# PBE correlation from three limits: the error of freezing $A$

The slope of the PBE correlation energy under uniform scaling of the density is derived below twice. **The first derivation is wrong**: it treats the coefficient $A$ as a constant.

## The functional and the problem

We use Hartree atomic units. For a density $n$ with spin polarization $\zeta$, define

$$r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\quad k_s^2=\frac{4}{\pi}(3\pi^2n)^{1/3},\quad \phi=\frac{(1+\zeta)^{2/3}+(1-\zeta)^{2/3}}{2},\quad t=\frac{|\nabla n|}{2\phi k_s n}.$$

The correlation energy is written as

$$E_c=\int n f\,d^3r,\qquad f=\varepsilon_c(r_s,\zeta)+H(r_s,\zeta,t).$$

The uniform-gas energy $\varepsilon_c<0$ is taken to behave as $g\ln r_s+\text{const}$ for $r_s\to0$, where $g=\gamma\phi^3$ and $\gamma=(1-\ln2)/\pi^2$. Three conditions are imposed on the gradient correction $H$.

1. For $t\to0$, $H\to\beta\phi^3t^2$, with the gradient coefficient $\beta$ given as 0.066725.
2. For $t\to\infty$, $H\to-\varepsilon_c$, so that correlation vanishes.
3. Under the scaling $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$ with $\lambda\to\infty$, $H$ cancels the logarithm in $\varepsilon_c$, so that $f$ stays finite.

PBE adopts the form

$$H=g\ln\left[1+\frac{\beta}{\gamma}t^2\,\frac{1+At^2}{1+At^2+A^2t^4}\right].\tag{1}$$

It meets condition 1 for any $A$. For $t\to\infty$ it tends to $g\ln[1+\beta/(\gamma A)]$, so condition 2 requires

$$A=\frac{\beta/\gamma}{e^{x}-1},\qquad x=-\frac{\varepsilon_c}{\gamma\phi^3}.\tag{2}$$

Put $y=At^2$, $Q=1+y+y^2$ and $u=1-e^{-x}$. Then $(\beta/\gamma)t^2=e^xuy$, and the argument of the logarithm in (1) equals $e^x(Q-u)/Q$. The factor $e^x$ cancels $\varepsilon_c$, leaving

$$f=g\ln\left(1-\frac uQ\right),\qquad f\simeq-\frac{gu}{A^2t^4}\quad(t\to\infty).\tag{3}$$

At a fixed scaled point $\mathbf r'=\lambda\mathbf r$, the polarization is unchanged, $r_s\propto1/\lambda$ and $t^2\propto\lambda$. For large $\lambda$, $e^x$ grows in proportion to $\lambda$. Hence $u\to1$, and $y$ tends to a finite value $y_\infty$, which is positive wherever $\nabla n\ne0$. There (3) has a finite limit, as condition 3 demands.

We seek the slope

$$S(\lambda)=\frac{dE_c[n_\lambda]}{d\ln\lambda}=\langle\dot f\rangle,\qquad \langle\,\cdots\rangle=\int d^3r'\,n(\mathbf r')\,(\cdots),$$

where a dot means $\partial/\partial\ln\lambda$ at fixed $\mathbf r'$. With $p=\dot x=-r_s\,\partial x/\partial r_s$, we have $\dot\varepsilon_c=-gp$.

The test case is the hydrogen atom, with $n=e^{-2r}/\pi$, $\zeta=1$ and $\phi^3=1/2$. Its scaled density has

$$r_s=\frac{(3/4)^{1/3}}{\lambda}\,e^{2r'/3},\qquad t^2=\frac{\pi\lambda}{4\phi^2(3\pi)^{1/3}}\,e^{2r'/3}.$$

For the polarized uniform gas we take a model with the required logarithm,

$$\varepsilon_c=-\frac g2\ln\left(1+\frac b{r_s}+\frac b{r_s^2}\right),\qquad p=\frac{b\,(r_s+2)}{2\,(r_s^2+br_s+b)},\tag{4}$$

and an assumed parameter $b$ = 27. In this model $p>0$, and $p\to1$ as $r_s\to0$. All numbers below belong to the PBE form with this input; mHa stands for millihartree.

## The wrong attempt

*The following argument is wrong.* The coefficient $A$ has been fixed by condition 2 and contains no $t$, so it is a constant of the functional. Scaling then acts on $\varepsilon_c$ through $r_s$ and on $H$ through $t^2$:

$$\dot f_{\rm wrong}=\dot\varepsilon_c+t^2\left(\frac{\partial H}{\partial t^2}\right)_{A}.\tag{W1}$$

The argument of the logarithm in (1) can be written $1+e^xu(1-1/Q)$. Applying $t^2\,\partial/\partial t^2$ to it gives $e^xu\,y(1+2y)/Q^2$. Division by the argument itself yields

$$t^2\left(\frac{\partial H}{\partial t^2}\right)_A=\frac{gu\,y(1+2y)}{Q(Q-u)},\tag{5}$$

and therefore

$$\dot f_{\rm wrong}=-gp+\frac{gu\,y(1+2y)}{Q(Q-u)}.\tag{W2}$$

Averaging over the hydrogen density at $\lambda=1$ gives the **wrong answer** $S_{\rm wrong}$ = −4.41 mHa.

## The symptom

Equation (W2) contradicts two of the conditions from which the functional was built.

At large gradient, (3) vanishes as $t^{-4}$ at every density, so its scaling derivative must vanish too. Instead, (W2) tends to $-gp$. This is the full slope of the uniform-gas energy, in a region where the correlation energy has been switched off.

At high density, $f$ approaches a constant, so its slope cannot have a nonzero limit. Setting $u=p=1$ in (W2) gives

$$\dot f_{\rm wrong}\to-g\,\frac{y_\infty^2(2+y_\infty)}{(1+y_\infty)(1+y_\infty+y_\infty^2)}<0,\tag{6}$$

where $y_\infty=(\beta/\gamma)\,t^2r_s/\sqrt b$ for the model (4). For the hydrogen density the average of (6) is −9.37 mHa. A constant negative slope in $\ln\lambda$ would drive $E_c$ to $-\infty$, whereas (3) gives the finite limit −5.90 mHa. The logarithmic divergence that $H$ was designed to cancel has come back.

The fault also shows at $\lambda=1$. A central difference of the energies computed from (1) and (2), with a step of 0.01 in $\ln\lambda$, gives a slope of −0.367 mHa in place of −4.41 mHa.

## The faulty line

The error is in (W1). Condition 2 must hold at every density, so it determines a *function* $A(r_s,\zeta)$. Holding $A$ fixed is legitimate when differentiating with respect to $|\nabla n|$ at fixed spin densities, and (5) is correct as a partial derivative. Scaling, however, changes $r_s$, and with it $\varepsilon_c$ and $A$. The chain rule has three terms:

$$\dot f=\dot\varepsilon_c+t^2\left(\frac{\partial H}{\partial t^2}\right)_A+\dot A\left(\frac{\partial H}{\partial A}\right)_t.\tag{7}$$

## The mended derivation

Differentiating (2) gives

$$\frac{\dot A}{A}=-\frac{e^x}{e^x-1}\,\dot x=-\frac pu.$$

At high density this ratio tends to $-1$, so $A$ falls as fast as $t^2$ rises. The wrong attempt lets $y$ grow in proportion to $\lambda$ where it actually levels off.

At fixed $t$, the coefficient $A$ enters (1) through $(1+y)/Q$, and

$$y\,\frac{d}{dy}\,\frac{1+y}{Q}=-\frac{y^2(2+y)}{Q^2}.$$

Multiplying by $g(\beta/\gamma)t^2=ge^xuy$ and dividing by the argument $e^x(Q-u)/Q$ gives

$$A\left(\frac{\partial H}{\partial A}\right)_t=-\frac{gu\,y^3(2+y)}{Q(Q-u)}.$$

The omitted term is therefore

$$\dot A\left(\frac{\partial H}{\partial A}\right)_t=\frac{gp\,y^3(2+y)}{Q(Q-u)}.\tag{8}$$

Since $Q>1>u$ and $p>0$, it is positive for every $y>0$: freezing $A$ makes the slope too negative. It starts at order $t^6$, so a check against condition 1 cannot reveal its absence.

Adding (8) to (W2) and using $y^3(2+y)=Q(Q-1)-y(1+2y)$ gives the correct result,

$$\boxed{\;\dot f=g\,\frac{(u-p)\,y(1+2y)-(1-u)\,p\,Q}{Q(Q-u)}\;}\tag{9}$$

Both symptoms are gone. For $t\to\infty$,

$$\dot f\simeq g\,\frac{2(u-p)-(1-u)p}{A^2t^4},$$

which vanishes as the energy does. For $\lambda\to\infty$, both $u-p$ and $1-u$ tend to zero, and so does $\dot f$.

## Size of the error in the hydrogen atom

A single electron has zero correlation energy, so any value that a functional assigns to it is a self-correlation residual. The uniform-gas term alone gives $\langle\varepsilon_c\rangle$ = −0.022 hartree. Including $H$ reduces the residual to $E_c$ = −0.0059 hartree. The slip leaves this energy untouched, because evaluating (3) requires no derivative of $A$.

At $\lambda=1$ the three terms of (7) average to -9.42 mHa from $\varepsilon_c$, 5.01 mHa from $t^2$ and 4.04 mHa from $A$. Their sum, -0.37 mHa, is smaller in magnitude than any one of them. Dropping the last term spoils this cancellation and makes the slope 12 times too large in magnitude. The error equals 69% of $|E_c|$.

In the tail of the atom, where $t$ is large, the curve with $A$ frozen merges with the uniform-gas term $-gp$, while the correct curve stays near zero. The figure shows the radial integrand $4\pi r'^2n\,\dot f$ of the slope for hydrogen at $\lambda=1$ and $b$ = 27. The signed areas under the correct and the frozen curve are -0.37 and -4.41 mHa, and the gap between them is the contribution of the omitted term (8).

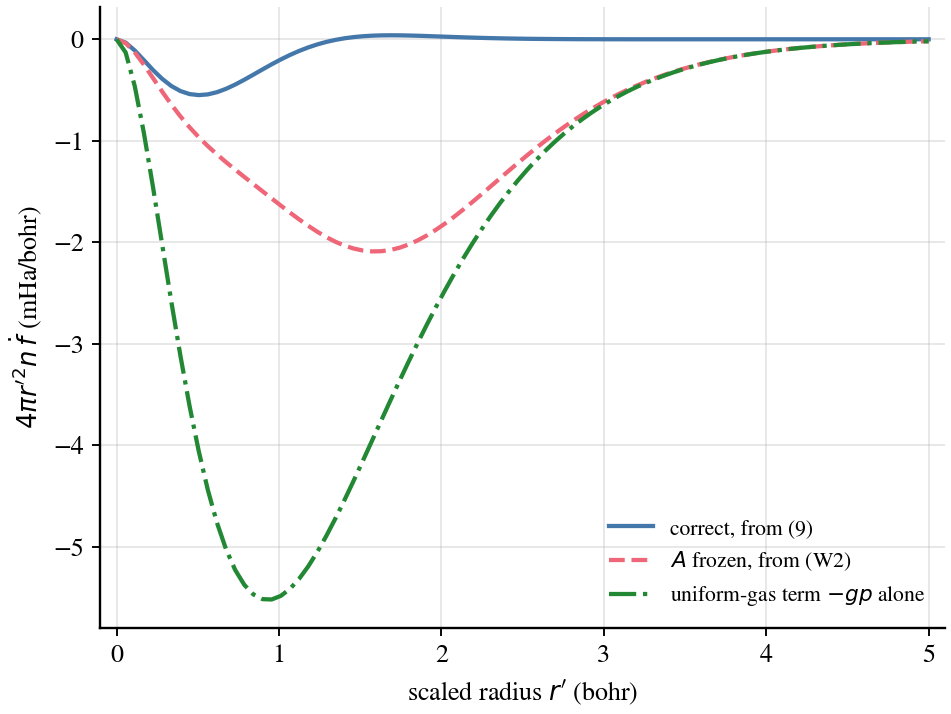

The scaled density $n_\lambda$ is the nonrelativistic ground-state density of a one-electron ion of nuclear charge $\lambda$. The table follows the error along this sequence to its formal limit.

| $\lambda$ | $E_c$ (mHa) | $S$ from (9) (mHa) | $S_{\rm wrong}$ from (W2) (mHa) |
|---|---|---|---|
| 1 | -5.87 | -0.37 | -4.41 |
| 2 | -6.01 | -0.07 | -5.38 |
| 10 | -5.96 | 0.05 | -7.79 |
| 50 | -5.92 | 0.01 | -8.96 |
| $\infty$ | -5.90 | 0 | -9.37 |

The error passes directly into the kinetic part $T_c$ of the correlation energy, which the Levy–Perdew scaling relation gives as $T_c=S(1)-E_c$. For the hydrogen atom, (9) yields a residual $T_c$ of 5.50 mHa. With $A$ frozen it comes out as 1.46 mHa, too low by 73%.